# Averaging time of a Johnson-noise electron thermometer

**Result.** Gaussian white noise from a resistor at electron temperature $T$ is read through an amplifier of known noise temperature $T_n$ in an ideal bandwidth $B$ and averaged for a time $t$. For $Bt\gg1$ the relative standard error of the inferred temperature is

$$\varepsilon\equiv\frac{\sigma_T}{T}=\frac{1+T_n/T}{\sqrt{Bt}} .$$

## 1. Premises and conventions

- The film is an ohmic resistor $R$ with one electron temperature $T$. Its one-sided voltage spectral density is $4k_BTR$.
- The amplifier adds independent Gaussian white noise. Referred to the input, its density is $4k_BT_nR$.
- $B$ is a width in positive frequency, in hertz. The band is rectangular and runs from 0 to $B$.
- $R$, the gain and $T_n$ are known. The mean of the record $x$ is zero.
- The classical spectrum is used until section 6.

The averaged power and the temperature estimate are

$$Q=\frac1t\int_0^t x^2\,dt',\qquad \hat T=\frac{Q}{4k_BRB}-T_n .$$

Since $\langle Q\rangle=4k_BRB(T+T_n)$, the estimate is unbiased for every $t$.

## 2. Dimensional analysis

The error $\sigma_T$ can depend on $T$, $T_n$, $B$, $t$ and, through the quantum spectrum, on $h/k_B$. The factor $4k_BR$ scales $Q$ and its calibration alike, so it cancels. Six quantities in two units (kelvin and second) leave four groups:

$$\varepsilon,\qquad r=\frac{T_n}{T},\qquad N=Bt,\qquad \theta=\frac{hB}{k_BT}.$$

In the classical model $\theta$ drops out, and $\varepsilon=f(r,N)$.

Additivity fixes the dependence on $r$. The record has the statistics of a single source at $T+T_n$, and subtracting the constant $T_n$ leaves the variance unchanged. Hence

$$\sigma_T=(T+T_n)\,g(N),\qquad \varepsilon=(1+r)\,g(N).$$

One function of one variable remains.

## 3. The function $g(N)$

**Correlation of squares.** Scale $x$ to unit variance. Two values a time $\tau$ apart have correlation $\rho(\tau)$. Write the second as $x_2=\rho x_1+\sqrt{1-\rho^2}\,y$, with $y$ an independent unit Gaussian. With $\langle x_1^4\rangle=3$,

$$\langle x_1^2x_2^2\rangle-1=3\rho^2+(1-\rho^2)-1=2\rho^2 .$$

**Time average.** The double time integral depends on the time difference alone, so

$$g^2=\frac4t\int_0^t\left(1-\frac{\tau}{t}\right)\rho^2(\tau)\,d\tau .$$

**Band.** For the flat band,

$$\rho(\tau)=\frac1B\int_0^B\cos(2\pi f\tau)\,df=\frac{\sin 2\pi B\tau}{2\pi B\tau}.$$

With $s=\tau/t$ and $X=2\pi N$,

$$g^2=4\int_0^1(1-s)\left(\frac{\sin Xs}{Xs}\right)^2ds .$$

Integration gives, with Euler's constant $\gamma$ and the sine and cosine integrals,

$$g^2=\frac4X\left[\mathrm{Si}(2X)-\frac{\sin^2X}{X}-\frac{\gamma+\ln 2X-\mathrm{Ci}(2X)}{2X}\right].$$

**Short averaging, $N\ll1$.** Expand $(\sin u/u)^2=1-u^2/3+\dots$ and use $\int_0^1(1-s)s^2ds=1/12$:

$$g^2=2-\frac{X^2}{9}+\dots=2-\frac{4\pi^2N^2}{9}+\dots$$

The record is then a single Gaussian value, and $\varepsilon\to\sqrt2\,(1+r)$. Since $\rho^2\le1$, this is also an upper bound on $\varepsilon$.

**Long averaging, $N\gg1$.** Insert the large-argument series of Si and Ci. The oscillating terms in the bracket cancel through order $X^{-2}$, which leaves

$$g^2=\frac1N-\frac{L(N)}{2\pi^2N^2}+O(N^{-4}),\qquad L(N)=\ln(4\pi N)+\gamma+1 .$$

The first term is the stated result. Taking the root,

$$\varepsilon=\frac{1+r}{\sqrt N}\left[1-\frac{L(N)}{4\pi^2N}+\dots\right].$$

The correction is negative: at finite $N$ the error lies below the leading law.

**Counting check.** Samples spaced by $1/(2B)$ fall on zeros of $\rho$, so they are independent. There are $2Bt$ of them, and the variance of each square is twice its squared mean. The mean has relative variance $2/(2Bt)=1/(Bt)$.

**Crossover.** The two limits $2$ and $1/N$ meet at $N=1/2$, or $t=1/(2B)$. The full integral there is $g^2=$ 1.31, below the common value of the two limits.

$N=Bt$ is varied in the figure, which shows the full $g=\varepsilon/(1+r)$ of the classical model with its limits $\sqrt2$ and $1/\sqrt N$; no other parameter enters. The full curve stays below both limits, bends from one to the other around $N=1/2$, and merges with the leading law at large $N$.

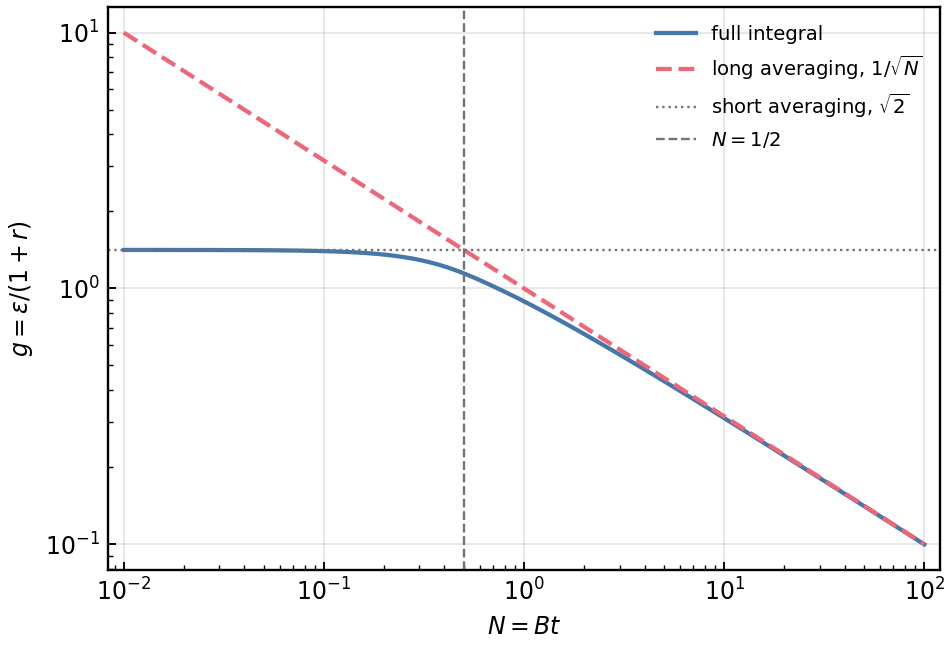

## 4. Film temperature against amplifier temperature

From here to section 5, $N\gg1$ and the leading law are used.

| Regime | $\varepsilon\sqrt N$ | $t\,B\varepsilon^2$ |
|---|---|---|
| $T\gg T_n$ | $1+r$ | $1+2r+\dots$ |
| $T=T_n$ | $2$ | $4$ |
| $T\ll T_n$ | $r\,(1+1/r)$ | $r^2(1+2/r+\dots)$ |

The leading terms 1 and $r$ meet at $T=T_n$. The time at fixed relative error is there four times the value that either limiting law gives.

**Local exponent.** At fixed $\varepsilon$, $B$ and $T_n$,

$$\frac{d\ln t}{d\ln T}=-\frac{2T_n}{T+T_n}.$$

It runs from 0 (hot film) through $-1$ (at $T=T_n$) to $-2$ (cold film). On the cold side, halving $T$ quadruples the time.

**Absolute error.** At fixed $t$,

$$\sigma_T=\frac{T+T_n}{\sqrt{Bt}}\;\to\;\frac{T_n}{\sqrt{Bt}}\quad(T\to0).$$

The absolute error levels off, while the relative error diverges as $1/T$.

**Smallest resolved temperature.** Set $\varepsilon=1$. For $N>1$,

$$T_1=\frac{T_n}{\sqrt{Bt}-1}.$$

Below $T_1$ one standard error exceeds the temperature itself. For $N\gg1$, $T_1$ falls as $t^{-1/2}$, with relative correction $+1/\sqrt N$.

## 5. Averaging time, bandwidth and target error

Solving the leading law for the time,

$$t_0=\frac{(1+T_n/T)^2}{B\varepsilon^2}.$$

**Small target, $\varepsilon\ll1+r$.** Then $N_0=Bt_0=(1+r)^2/\varepsilon^2\gg1$, as required. Putting the next term of $g^2$ into $(1+r)^2g^2=\varepsilon^2$ and iterating once gives

$$t=t_0-\frac{L(N_0)}{2\pi^2B}+\dots$$

The saving grows as the logarithm of $N_0$, while $t_0$ grows as $N_0$.

**Large target.** For $\varepsilon\ge\sqrt2(1+r)$ any $t>0$ suffices, by the bound in section 3. Just below that value, write $\varepsilon^2=2(1+r)^2(1-\delta)$ with $0<\delta\ll1$. The short-time expansion then gives

$$t\simeq\frac{3}{\pi B}\sqrt{\frac{\delta}{2}} .$$

**Better amplifier or wider band?** Doubling $B$ at fixed $T_n$ halves $t_0$. Halving $T_n$ at fixed $B$ multiplies $t_0$ by $(1+r/2)^2/(1+r)^2$. The two gains are equal when

$$\sqrt2\left(1+\frac r2\right)=1+r\quad\Longrightarrow\quad r=\sqrt2 .$$

For $T_n>\sqrt2\,T$ the halved noise temperature gains more. For $T_n<\sqrt2\,T$ the doubled band does.

## 6. How far can the band be widened?

**New premise.** Replace $T$ in the film spectrum by the symmetrised quantum form

$$\Theta(f)=\frac{hf}{2k_B}\coth\frac{hf}{2k_BT}.$$

Keep $R$ and $T_n$ independent of frequency, and treat the record as classical Gaussian noise with this spectrum. The estimator is still the unweighted power $Q$.

**Variance for a coloured spectrum.** For one-sided density $S(f)$, the long-time variance is $(4/t)\int_0^\infty C^2d\tau$, with $C$ the autocovariance. Parseval's theorem turns it into

$$\mathrm{Var}\,Q=\frac1t\int_0^B S^2\,df .$$

Error propagation, $\sigma_T=\sqrt{\mathrm{Var}\,Q}\,/\,|d\langle Q\rangle/dT|$, then yields

$$\varepsilon=\sqrt{\frac{h}{k_BTt}}\;F(\theta),\qquad F=\frac{\sqrt{J_2}}{J_1},$$

$$J_1=\int_0^\theta\frac{(x/2)^2}{\sinh^2(x/2)}dx,\qquad J_2=\int_0^\theta\left(\frac x2\coth\frac x2+r\right)^2dx .$$

With $\kappa=\int_0^\theta x\,dx/(e^x-1)$, integration by parts and $\coth^2=1+1/\sinh^2$ give

$$J_1=2\kappa-\frac{\theta^2}{e^\theta-1},\qquad J_2=\frac{\theta^3}{12}+\frac{r\theta^2}{2}+r^2\theta+J_1+2r\kappa,$$

$$\kappa=\frac{\pi^2}{6}+\theta\ln(1-e^{-\theta})-\mathrm{Li}_2(e^{-\theta}).$$

**Small $\theta$.** Here $J_1=\theta-\theta^3/36+\dots$ and $J_2=(1+r)^2\theta+(1+r)\theta^3/18+\dots$, so

$$\varepsilon\sqrt{Bt}=1+r+\frac{(2+r)\theta^2}{36}+\dots$$

The correction has two sources: extra fluctuation in $J_2$ and lost sensitivity in $J_1$.

**Large $\theta$.** Now $J_1\to\pi^2/3$ and $\kappa\to\pi^2/6$ up to exponentially small terms. At fixed $r$,

$$\varepsilon\sqrt{Bt}=\frac{\sqrt3\,\theta^2}{2\pi^2}\left(1+\frac{3r}{\theta}+\dots\right).$$

For $r=0$ the bracket becomes $1+2\pi^2/\theta^3+\dots$. At fixed $t$ and $T$ the error grows as $B^{3/2}$: the added band brings zero-point fluctuation, while the response to $T$ has saturated.

**Crossover.** The leading terms meet at

$$\theta_*=\left[\frac{2\pi^2(1+r)}{\sqrt3}\right]^{1/2}.$$

**Best bandwidth.** $F$ diverges as $\theta^{-1/2}$ at small $\theta$ and as $\theta^{3/2}$ at large $\theta$. It is continuous, so it has a minimum. Section 8 gives its place for the film.

## 7. When $T_n$ is not perfectly known

**Fixed calibration error.** Suppose the subtracted noise temperature is $T_n+d$ with constant $d\ne0$. The estimate shifts by $-d$, and the rms error is $\sqrt{\sigma_T^2+d^2}$. Statistics and offset are equal at

$$t_c=\frac{(T+T_n)^2}{B\,d^2}.$$

- For $t\ll t_c$ the rms error is $\sigma_T\,[1+t/(2t_c)+\dots]$.
- For $t\gg t_c$ it is $|d|\,[1+t_c/(2t)+\dots]$.

Averaging far beyond $t_c$ leaves the floor $|d|$.

**Calibration by a second run.** Let $T_n$ be unknown but steady. Measure the same resistor at a known temperature $T_0$ for a time $t_2$, and at $T$ for a time $t_1$. The difference of the two powers gives $T-T_0$, with

$$\sigma_T^2=\frac{a^2}{Bt_1}+\frac{b^2}{Bt_2},\qquad a=T+T_n,\quad b=T_0+T_n .$$

At fixed $t=t_1+t_2$ the minimum lies at $t_1/t_2=a/b$, where

$$\sigma_T=\frac{T+T_0+2T_n}{\sqrt{Bt}}.$$

For $T_0=T$ this is twice the error with known $T_n$, so the same error takes four times the total time.

## 8. Numbers for a gold film

The film is at 100 mK and is measured in a band of 10 kHz. It enters as the resistor of section 1. No property specific to gold appears in the result. The amplifier noise temperature is an assumed 50 mK, so $r=$ 0.500. The numbers below belong to this model.

**Error after a given time.** For $t=$ 1 s, $N=$ 10000 and

- relative error: 1.50 %;
- absolute error: 1.50 mK;
- smallest resolved temperature at this $t$: $T_1=$ 0.505 mK.

**Time for a given error.** A target of 1 % takes $t_0=$ 2.25 s. The finite-$N$ term shortens this by 0.0716 ms, a fraction 3.2 × 10⁻⁵ of $t_0$.

**Dependence on film temperature**, at the same target, band and amplifier:

| $T$ (mK) | $T_n/T$ | $t_0$ (s) |
|---|---|---|
| 10 | 5 | 36 |
| 50 | 1 | 4 |
| 100 | 0.500 | 2.25 |
| 1000 | 0.0500 | 1.10 |

**Quantum correction.** Here $\theta=$ 4.80 × 10⁻⁶. By the small-$\theta$ expansion of section 6, the relative change of $\varepsilon$ is 1.1 × 10⁻¹². The classical spectrum therefore serves in this band.

**Widest useful band.** Keep the assumed $T_n$ at all frequencies. Numerical minimisation of $F$ for $\theta$ from 0.5 to 8 gives $\theta=$ 2.55, or $B=$ 5.30 GHz. Outside the interval $F$ is larger:

- Below the interval, $J_1\le\theta$ and $J_2\ge(1+r)^2\theta$ give $F\ge(1+r)/\sqrt\theta$.
- Above the interval, $J_1<\pi^2/3$ and $J_2>\theta^3/12+r\theta^2/2+r^2\theta$ bound $F$ from below by a rising function.

Both bounds exceed the minimum found. At this bandwidth and $t=$ 1 s the model error is 0.00271 %.

**Calibration floor.** An assumed offset $d=$ 0.2 mK gives $t_c=$ 56.2 s and a floor of 0.200 % of $T$.

**Crossovers collected:**

| Competing terms | Condition | Value for the film |
|---|---|---|
| single value / many samples | $Bt=1/2$ | $t=$ 0.0500 ms |
| film noise / amplifier noise | $T=T_n$ | $T=$ 50 mK |
| wider band / quieter amplifier | $T_n=\sqrt2\,T$ | $T_n=$ 141 mK |
| thermal / zero-point noise | $\theta=\theta_*$ | $B=$ 8.62 GHz |
| statistics / calibration offset | $t=t_c$ | $t=$ 56.2 s |